# Thermal runaway of an activated oxide channel: the one-node model

A current that rises with temperature heats its own channel, and the heating raises the current again. One thermal node and one activation energy are enough to find, in closed form, where this feedback ends steady operation.

## Premises

The results hold under three premises.

1. **One temperature.** A block of identical transistors above a logic layer has a uniform temperature $T$ and a heat capacity $C$. A thermal resistance $R$ connects it to the logic layer, which acts as a heat sink at the absolute temperature $T_0$. None of $C$, $R$ and $T_0$ depends on $T$.
2. **One barrier.** The total subthreshold current is $I=I_\infty\exp[-E_a/(kT)]$, where $k$ is Boltzmann's constant. The activation energy $E_a>0$ and the prefactor $I_\infty$ do not depend on $T$.
3. **Fixed voltage.** The gate voltage and the drain voltage $V$ are held while the temperature responds. The whole power $P=VI$ is released in the node.

Conservation of energy gives

$$C\frac{dT}{dt}=P(T)-\frac{T-T_0}{R}.\tag{1}$$

We measure the drive by the *isothermal power* $P_0=VI(T_0)$, the power the block would draw if it stayed at the sink temperature. Then

$$P(T)=P_0\exp\left[\frac{E_a}{k}\left(\frac1{T_0}-\frac1T\right)\right].\tag{2}$$

The drive is varied at fixed $E_a$, for instance through the number of transistors in the block.

## Steady states and loop gain

In a steady state $P=(T-T_0)/R$. Inserting (2) and solving for the drive gives every steady state in closed form:

$$P_0=\frac{T-T_0}{R}\exp\left[-\frac{E_a}{k}\left(\frac1{T_0}-\frac1T\right)\right].\tag{3}$$

This curve starts from zero at $T=T_0$ and grows without bound as $T\to\infty$. Its logarithmic slope is

$$\frac{d\ln P_0}{dT}=\frac{1-g}{T-T_0},\qquad g=\frac{E_a\,(T-T_0)}{kT^2}.\tag{4}$$

The number $g$ equals $R\,dP/dT$, taken at fixed drive and evaluated in the steady state. It is the loop gain: a small temperature increase $\delta T$ releases enough extra power to sustain an increase $g\,\delta T$.

Linearising (1) about a steady state gives

$$\frac{d\,\delta T}{dt}=-\frac{1-g}{RC}\,\delta T.\tag{5}$$

A state with $g<1$ is stable and relaxes with the time constant $RC/(1-g)$. A state with $g>1$ is unstable. Where $g$ crosses 1, the curve (3) has a maximum or a minimum in the drive, called a *turning point*. The heat capacity sets the time scale but does not enter the position of that point.

## The criterion

The gain in (4) can be rewritten as

$$g=\frac{E_a}{4kT_0}\left[1-\left(1-\frac{2T_0}{T}\right)^2\right].$$

It vanishes at $T_0$, peaks at $T=2T_0$ with the value $E_a/(4kT_0)$, and falls towards zero at high temperature. Three cases follow.

- For $E_a<4kT_0$ the gain stays below 1. Each drive has one steady state, and it is stable.
- For $E_a=4kT_0$ the gain touches 1 at $2T_0$. The curve (3) has a horizontal inflection there but does not turn back.
- For $E_a>4kT_0$ the gain crosses 1 twice, and there are two turning points.

In the third case, $g=1$ is the quadratic equation $kT^2-E_aT+E_aT_0=0$. Its lower root $T_c$ and upper root $T_+$ are

$$T_c=\frac{E_a}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E_a}}\right],\qquad T_+=\frac{E_a}{k}-T_c.\tag{6}$$

The same equation gives $T_c-T_0=kT_c^2/E_a$, so the power dissipated at the lower turning point is

$$P_c=\frac{T_c-T_0}{R}=\frac{kT_c^2}{RE_a}.\tag{7}$$

The critical temperature depends on $E_a$ and $T_0$ and not on $R$. Halving the thermal resistance doubles the critical power and leaves $T_c$ unchanged.

At $T_c$ the exponent in (2) is $E_a(T_c-T_0)/(kT_0T_c)=T_c/T_0$. The largest drive on the low-temperature branch is therefore

$$P_{0c}=P_c\,e^{-T_c/T_0}.\tag{8}$$

Since $T_0<T_c<2T_0$, self-heating has multiplied the current by a factor between $e$ and $e^2$ when the branch ends.

For $P_0>P_{0c}$ the drive exceeds the curve (3) at every temperature from $T_0$ to $T_+$. The right side of (1) is then positive throughout that interval, and a block that starts cool heats past $T_+$. This is thermal runaway in the model.

A maximum in the drive appears only on the lowest of the three steady curves in the figure, which plots (3) against the temperature rise for $T_0$ = 358 K and an assumed $R$ = 100 K/W. That curve, for the assumed $E_a$ = 0.3 eV of the example below, reaches $P_{0c}$ = 152 mW at $T_c$ and then falls through unstable states until $T_+$. The curve for $E_a=4kT_0$ only flattens at $T=2T_0$, and the one for $E_a=2kT_0$ rises throughout.

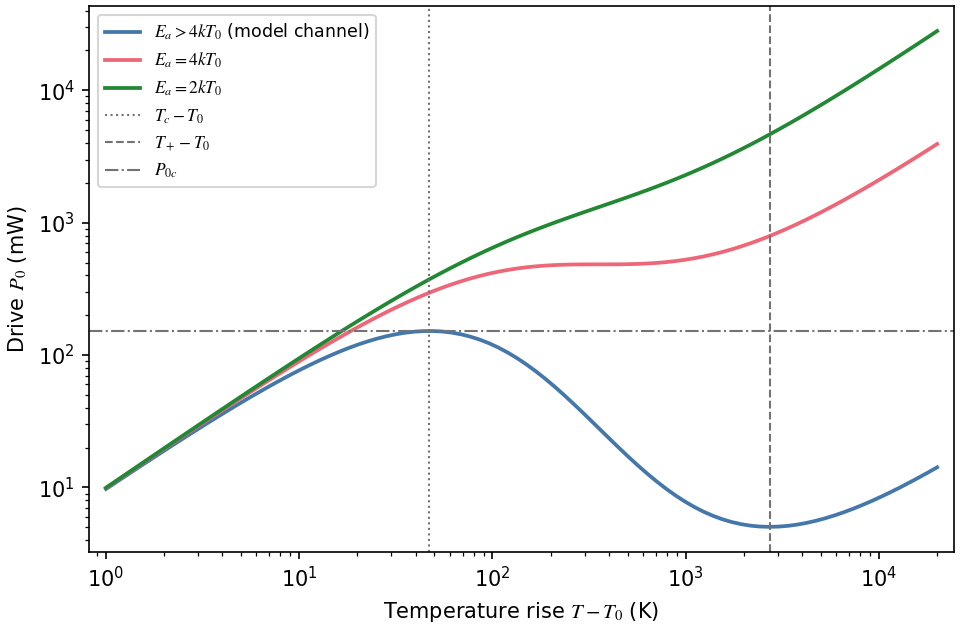

## A subthreshold block in numbers

Take a model oxide channel with an assumed activation energy of 0.3 eV and a sink at 358 K. It stands in for a subthreshold channel of tungsten-doped indium oxide (InWO), but the numbers belong to the model and not to that material. Assume also a thermal resistance of 100 K/W for the whole block.

The threshold is $4kT_0$ = 0.123 eV. The activation energy is 2.43 times as large, so turning points exist. Equations (6) to (8) give:

- a critical temperature $T_c$ = 405.2 K, a rise of 47.2 K;
- a critical power $P_c$ = 472 mW;
- a critical drive $P_{0c}$ = 152 mW;
- an upper turning point $T_+$ = 3076 K.

The table follows the steady curve through the lower turning point, using (3) and (4). The drive passes through its maximum while the dissipated power keeps rising.

| Rise $T-T_0$ (K) | Power $P$ (mW) | Drive $P_0$ (mW) | Gain $g$ | State |
|---|---|---|---|---|
| 10 | 100 | 76.8 | 0.26 | stable |
| 25 | 250 | 132.5 | 0.59 | stable |
| 40 | 400 | 150.5 | 0.88 | stable |
| 47.2 | 472 | 152.1 | 1 | turning point |
| 70 | 700 | 142.7 | 1.33 | unstable |

Let the block hold 10⁶ transistors at a drain voltage of 1 V, each drawing an assumed 100 nA at the sink temperature. The drive is $P_0$ = 100 mW. The low-temperature solution of (3) is a rise of 14.7 K, with a gain of 0.37.

The drive can grow by a factor $P_{0c}/P_0$ = 1.52 before the branch ends. Comparing the isothermal power with $P_c$ instead would overstate this margin by the factor $e^{T_c/T_0}$ = 3.10.

A hotter logic layer also uses up the margin. Hold $VI_\infty$ fixed and raise the sink temperature. By (7), the branch ends when

$$RVI_\infty\,e^{-E_a/(kT_c)}=\frac{kT_c^2}{E_a},$$

where the root with $T_c<E_a/(2k)$ is the lower turning point. For this block that root is 433 K, and it is reached at a sink temperature $T_c-kT_c^2/E_a$ = 379 K.

## Comparison with the general statement

Keep the single node, but let the power be $P=\lambda f(T)$, with a drive $\lambda$ and any positive, smooth function $f$. Define the local activation energy

$$E(T)=kT^2\,\frac{d\ln f}{dT}.$$

The steady states obey $\lambda=(T-T_0)/[Rf(T)]$. Differentiation reproduces (4), with $\lambda$ in place of $P_0$ and $E(T)$ in place of $E_a$. In general, then, the low-temperature branch ends where the gain first rises through 1, and at that point

$$T_c-T_0=\frac{kT_c^2}{E(T_c)},\qquad P_c=\frac{kT_c^2}{R\,E(T_c)}.\tag{9}$$

The one-barrier model is the case $E(T)=E_a$, in which (9) becomes (6) and (7). Two other choices of $f$ show what each premise contributes.

**A prefactor proportional to temperature.** For $f=T\exp[-E_a/(kT)]$ the local activation energy is $E_a+kT$. The quadratic terms in (9) cancel, leaving $T_c=E_aT_0/(E_a-kT_0)$, and a turning point exists for $E_a>kT_0$. With the same $E_a$, $T_0$ and $R$ as above, the branch ends at 399 K and 410 mW.

**Fixed current.** If the channel is ohmic, with a conductance $G\propto\exp[-E_a/(kT)]$, a fixed current dissipates $P=I^2/G$. Then $E=-E_a$, the gain is negative at every $T>T_0$, and there is no turning point.

The power formula (9) thus holds at any turning point of a single node with constant $R$. The threshold $E_a>4kT_0$ and the square root in (6) follow from the further premises of fixed voltage and a temperature-independent barrier and prefactor.